## The claim

**Student:** I have a simulation of liquid lithium with $M$ = 100000 frames, and I want the velocity autocorrelation at every lag. Summing over all time origins takes $M(M+1)/2$ = 5.00 × 10⁹ products per velocity component. You say a Fourier transform gives the same numbers. But a discrete transform treats data as periodic, and my trajectory is not periodic.

**Lecturer:** Then we must track every pair of samples. Take real samples $a_0,\dots,a_{M-1}$ at equal intervals $\Delta t$. For lags $0\le m\le M-1$, the all-origins estimator is

$$C(m)=\frac{R(m)}{M-m},\qquad R(m)=\sum_{k=0}^{M-1-m}a_k a_{k+m},\tag{1}$$

and we set $R(m)=0$ for $m\ge M$. Append zeros up to a length $L\ge M$, put $\omega=e^{-2\pi i/L}$, and define

$$\hat a_j=\sum_{k=0}^{L-1}a_k\,\omega^{jk},\qquad B(m)=\frac1L\sum_{j=0}^{L-1}|\hat a_j|^2\,\omega^{-jm}.\tag{2}$$

Thus $B=\mathrm{IFFT}(|\mathrm{FFT}\,a|^2)$, where FFT is the fast Fourier transform and the inverse carries the factor $1/L$. The first claim is

$$C(m)=\frac{B(m)}{M-m}\qquad\text{for }L\ge 2M-1,\tag{3}$$

which includes $L=2M$.

**Student:** And the mean-square displacement? It contains differences, not products.

**Lecturer:** For positions $\mathbf r_k$, write $u_k=|\mathbf r_k|^2$. The second claim is

$$\mathrm{MSD}(m)\equiv\frac1{M-m}\sum_{k=0}^{M-1-m}|\mathbf r_{k+m}-\mathbf r_k|^2=S_1(m)-2S_2(m).\tag{4}$$

Here $S_2$ is the estimator (1) for the positions, summed over Cartesian components, and $S_1(m)=Q(m)/(M-m)$, with

$$Q(0)=2\sum_{k=0}^{M-1}u_k,\qquad Q(m)=Q(m-1)-u_{m-1}-u_{M-m}\tag{5}$$

for $1\le m\le M-1$. With a suitable $L$, all lags of both functions take $O(M\log M)$ operations.

## First derivation: orthogonality

**Lecturer:** For an integer $n$, the sum $\sum_{j=0}^{L-1}\omega^{jn}$ equals $L$ if $L$ divides $n$, because every term is 1. Otherwise it is the geometric sum $(1-\omega^{nL})/(1-\omega^n)=0$. Since the samples are real, $|\hat a_j|^2=\sum_{k,l}a_ka_l\,\omega^{j(l-k)}$, and

$$B(m)=\sum_{k,l=0}^{M-1}a_ka_l\left[\frac1L\sum_{j=0}^{L-1}\omega^{j(l-k-m)}\right].$$

The bracket selects the pairs for which $l-k-m$ is a multiple of $L$.

**Student:** That is my objection. I asked for $l-k=m$, and you are giving me other pairs as well.

**Lecturer:** Count them. The integer $l-k-m$ lies between $-2(M-1)$ and $M-1$. With $L\ge M$, no multiple of $L$ other than $0$ and $-L$ can lie in that range. The value $0$ gives $l=k+m$, and those pairs sum to $R(m)$. The value $-L$ gives $k=l+L-m$, and those sum to $R(L-m)$. Hence

$$B(m)=R(m)+R(L-m).\tag{6}$$

The second term is the whole effect of periodicity, and it vanishes when $L-m\ge M$. For the last lag, $m=M-1$, that condition reads $L\ge 2M-1$, which proves (3). With $L=2M-2$, the last lag would count $a_0a_{M-1}$ twice, so the bound cannot be lowered for arbitrary data.

**Student:** Surely all those zeros dilute the average.

**Lecturer:** They add nothing to the sum, and we divide by $M-m$, the number of pairs of actual samples. Dividing by $M$ would multiply $C(m)$ by $1-m/M$.

**Student:** You still have $L$ sums of $L$ terms in (2). Where is the saving?

**Lecturer:** Let $p$ be a prime factor of $L$, and write $k=pq+s$:

$$\hat a_j=\sum_{s=0}^{p-1}\omega^{js}\sum_{q=0}^{L/p-1}a_{pq+s}\,(\omega^p)^{jq}.$$

The inner sums are $p$ transforms of length $L/p$, each periodic in $j$ with period $L/p$, so each is computed once and reused. With the powers of $\omega$ tabulated, combining them takes $p$ complex multiply-adds for each $j$. The cost therefore obeys $K(L)=pK(L/p)+pL$ with $K(1)=0$. Dividing by $L$ and iterating gives

$$K(L)=L\sum_i p_i,\tag{7}$$

where the prime factors $p_i$ of $L$ are counted with multiplicity. The inverse transform splits in the same way, with $\omega^{-1}$ in place of $\omega$.

**Student:** If $M$ is prime and $L=2M$, that count is still quadratic.

**Lecturer:** It is. But $L$ has at most $\log_2L$ prime factors, so $L=2M$ gives $O(M\log M)$ when those factors are bounded. For any $M$ there is also a power of two with $2M-1\le L<4M$, for which $K=2L\log_2L$.

For the displacement, expand the square:

$$|\mathbf r_{k+m}-\mathbf r_k|^2=u_k+u_{k+m}-2\,\mathbf r_k\cdot\mathbf r_{k+m}.$$

Averaged over origins, the last term is $-2S_2(m)$, which (3) supplies. The first two terms sum to

$$Q(m)=\sum_{k=0}^{M-1-m}u_k+\sum_{k=m}^{M-1}u_k.$$

At $m=0$, each sum covers the whole record. On going from $m-1$ to $m$, the first loses $u_{M-m}$ and the second loses $u_{m-1}$. This proves (4) and (5), and the recursion costs two subtractions per lag.

## Second derivation: polynomials

**Student:** That depended on cancellations among complex phases. Can you reach the result without the orthogonality sum?

**Lecturer:** Yes. Make the samples the coefficients of a polynomial, $A(z)=\sum_{k=0}^{M-1}a_kz^k$. In the product $A(z)A(1/z)$, the pair $a_ka_l$ multiplies $z^{l-k}$, so multiplication sorts the pairs by lag:

$$P(z)\equiv z^{M-1}A(z)A(1/z)=\sum_{m=-(M-1)}^{M-1}R(|m|)\,z^{M-1+m}.$$

This is a polynomial of degree at most $2M-2$. Its values at $L\ge 2M-1$ distinct points determine it: two candidates would differ by a polynomial of degree below $L$ with $L$ zeros, which is the zero polynomial.

**Student:** Then where is the padding? You have not appended anything.

**Lecturer:** Padding is the evaluation of a polynomial with $M$ coefficients at more than $M$ points. Choose the roots of $z^L-1$, namely $z_j=\omega^j$. Then $A(z_j)=\hat a_j$. Because $1/z_j$ is the complex conjugate of $z_j$ and the coefficients are real,

$$P(z_j)=z_j^{M-1}|\hat a_j|^2.$$

To recover $P$, remove one linear factor from $z^L-1$ and normalize by the derivative at that root:

$$\ell_j(z)=\frac{z^L-1}{L\,z_j^{L-1}(z-z_j)}=\frac1L\sum_{n=0}^{L-1}z_j^{-n}z^n.$$

The second form follows by long division, using $z_j^L=1$. This Lagrange polynomial equals 1 at $z_j$ and 0 at the other nodes, so uniqueness gives $P(z)=\sum_jP(z_j)\,\ell_j(z)$. Comparing coefficients of $z^{M-1+m}$,

$$R(m)=\frac1L\sum_{j=0}^{L-1}z_j^{M-1}|\hat a_j|^2\,z_j^{-(M-1+m)}=B(m).$$

That is (3) again.

**Student:** You will have to borrow the operation count from the first route.

**Lecturer:** It follows from polynomial division. The value $A(z_j)$ is the remainder of $A$ on division by $z-z_j$, and remainders can be taken in stages. If $p$ divides $n$, then

$$z^n-\gamma=\prod_{s=1}^{p}\left(z^{n/p}-\gamma_s\right),$$

where the $\gamma_s$ are the $p$-th roots of $\gamma$. To reduce a polynomial of degree below $n$ modulo one factor, replace $z^{n/p}$ by $\gamma_s$. That takes at most $n$ multiply-adds, or $pn$ for all the factors. Start from $z^L-1$ and continue down to linear factors. A stage holding $L/n$ polynomials costs $pL$, and the stages add up to (7). The sum for $R(m)$ is a second evaluation of this kind: the polynomial with coefficients $|\hat a_j|^2$ is evaluated at $\omega^{-m}$, which is again a root of $z^L-1$.

**Student:** And the recursion?

**Lecturer:** Define three more polynomials, with sums over $0\le k\le M-1$:

$$W(z)=\sum_kz^k,\qquad U(z)=\sum_ku_kz^k,\qquad \mathbf X(z)=\sum_k\mathbf r_kz^k.$$

The generating function of all squared displacements is

$$\sum_{k,l}|\mathbf r_l-\mathbf r_k|^2z^{l-k}=H(z)-2\,\mathbf X(z)\cdot\mathbf X(1/z),$$

where $H(z)=U(z)W(1/z)+W(z)U(1/z)$. On the left, the coefficient of $z^m$ is $(M-m)\,\mathrm{MSD}(m)$. In the dot product it is $(M-m)S_2(m)$. Calling the coefficient in $H$ by the name $Q(m)$ gives (4), and the constant term of $H$ is $Q(0)=2\sum_ku_k$.

Now multiply $H$ by $1-z$. Since $(1-z)W(z)=1-z^M$ and $(1-z)W(1/z)=z^{1-M}-z$,

$$(1-z)H(z)=z^{1-M}U(z)+U(1/z)-zU(z)-z^MU(1/z).$$

The first two terms contain no positive powers of $z$. For $1\le m\le M-1$, the coefficient of $z^m$ therefore gives $Q(m)-Q(m-1)=-u_{m-1}-u_{M-m}$, which is (5).

## Two applications

**Student:** I want a case that I can check by hand.

**Lecturer:** Take the made-up dimensionless record (1, 3, 2, 5), so that $M=4$, and read it also as a one-dimensional path. The recursion starts from $Q(0)$ = 78.

| $m$ | $R$, direct | $B$, $L=8$ | $B$, $L=4$ | $Q$ | $S_1-2S_2$ | MSD, direct |
|---|---|---|---|---|---|---|
| 1 | 19 | 19 | 24 | 52 | 4.67 | 4.67 |
| 2 | 17 | 17 | 34 | 39 | 2.50 | 2.50 |
| 3 | 5 | 5 | 24 | 26 | 16.00 | 16.00 |

The padded transform reproduces $R(m)$. The unpadded one gives $R(m)+R(4-m)$, as (6) requires.

**Student:** What do I gain for my lithium run?

**Lecturer:** There $L=2M$ = 2.00 × 10⁵, and its prime factors, counted with multiplicity, sum to 37. Two transforms, each with the cost (7), and $L$ squared moduli take 1.50 × 10⁷ complex multiply-adds per component. Counting four real multiplications for each, the direct sum needs 83 times as many. Also, $B$ is linear in $|\hat a_j|^2$. You can sum the spectra over components, average them over atoms, and make a single inverse transform.

**Student:** My correlation decays quickly. Why should I pad at all?

**Lecturer:** Test that on a stationary model of the liquid, with

$$c(t)\equiv\langle\mathbf v(0)\cdot\mathbf v(t)\rangle=\frac{3k_BT}{\mu}\,e^{-t/\tau},\qquad t\ge0.$$

The brackets denote an ensemble average, and the prefactor follows from classical equipartition. Take the atomic mass $\mu$ = 6.94 amu and $\Delta t$ = 5 fs, with an assumed temperature $T$ = 500 K and an assumed decay time $\tau$ = 50 fs. The model then has $c(0)$ = 1.80 nm²/ps².

With components summed, stationarity gives $\langle R(m)\rangle=(M-m)\,c(m\Delta t)$, so $C(m)$ is unbiased. Without padding, (6) gives instead

$$\frac{\langle B(m)\rangle}{M-m}=c(m\Delta t)+\frac{m}{M-m}\,c\big((M-m)\Delta t\big).$$

The extra term grows with $m$, and at the last lag it reaches 9.05 × 10⁴ times $c(0)$ in this model. If you keep lags up to $m_{\max}$, then $L\ge M+m_{\max}$ removes it from those lags, whatever the decay time. For times up to 2 ps, 400 zeros suffice.

Averaging (6) over the ensemble shows what the extra term $R(L-m)$ does at any padding: the plot gives $\langle B(m)\rangle/(M-m)$ in units of $c(0)$ for a short record of $M$ = 100 frames, with $\Delta t$ = 5 fs and $\tau$ = 50 fs as before. Without padding, the estimate turns upward near the middle of the record and ends far above $c(0)$, although the true correlation keeps decaying. Adding zeros pushes the false rise to later lags, and with $L=2M$ the estimate follows the exponential, a straight line on this scale, at every lag.

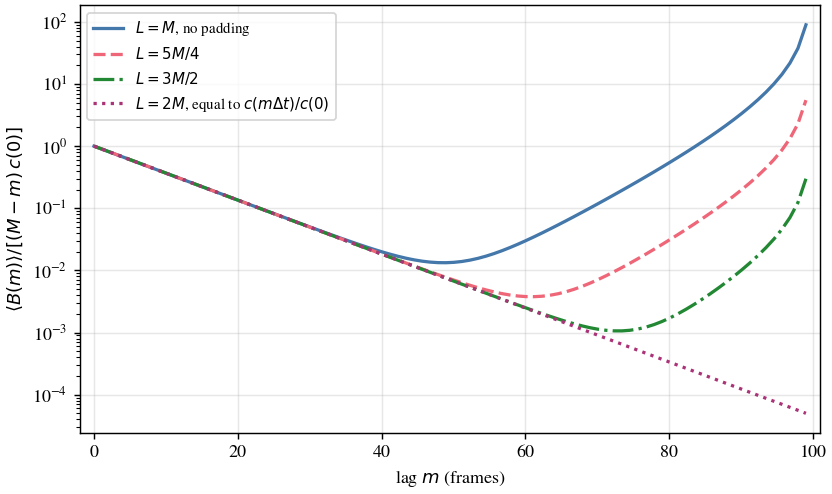

## What each route assumes

**Student:** You just used stationarity. Was it hidden in the proofs?

**Lecturer:** Neither proof took an ensemble average, so both hold for any finite record. Stationarity entered when we identified $\langle C(m)\rangle$ with $c(m\Delta t)$. The proofs share these premises:

- The samples are real, so that $\hat a_j$ times $\sum_ka_k\omega^{-jk}$ is $|\hat a_j|^2$.
- The frames are equally spaced and none is missing, so that lag $m$ means the time $m\Delta t$ and has $M-m$ pairs.
- The arithmetic is free of rounding.
- For the $O(M\log M)$ count, $L$ is of order $M$ and has bounded prime factors.

**Student:** Then where do they differ?

**Lecturer:** The first route rests on the orthogonality of the $L$-th roots of unity. It starts from the weaker condition $L\ge M$, so it also gives the error (6) when the padding is too short. Its recursion comes from the end terms of two sums.

The second rests on a bound on the degree and on the uniqueness of interpolation, so it takes $L\ge 2M-1$ from the start. Any $L$ distinct nodes would determine $P$. The roots of unity supply the squared modulus, the simple form of $\ell_j$ and the staged factorization. Its recursion comes from $(1-z)W(z)=1-z^M$, which expresses that the record has no gaps.

**Student:** So I can feed in my stored coordinates and trust the output?

**Lecturer:** For (4) to measure diffusion, they must be unwrapped across the periodic boundaries. In a box of side $b$, a step $\delta$ through the upper face is otherwise recorded as $\delta-b$, and (4) squares that instead.

Rounding matters too, because (4) is a difference. The inequality $2|\mathbf r_k\cdot\mathbf r_{k+m}|\le u_k+u_{k+m}$ gives $2|S_2|\le S_1$. If $S_1$ and $S_2$ each carry a relative error of at most $\epsilon$, the relative error of a nonzero MSD is at most $2\epsilon S_1/\mathrm{MSD}$. In our model, integrating the velocity correlation over both times gives

$$\langle|\mathbf r(t)-\mathbf r(0)|^2\rangle=2\int_0^t(t-s)\,c(s)\,ds=2c(0)\,\tau^2\left(\frac t\tau-1+e^{-t/\tau}\right),$$

which is 4.35 × 10⁻⁵ nm² at $t=\Delta t$. For a record with that MSD and an assumed $S_1(1)$ = 200 nm², the bound is 9.2 × 10⁶ times $\epsilon$. Subtracting a constant vector from an atom's positions leaves its MSD unchanged, and choosing its time-averaged position for that vector minimizes $Q(0)$, the number from which the recursion subtracts.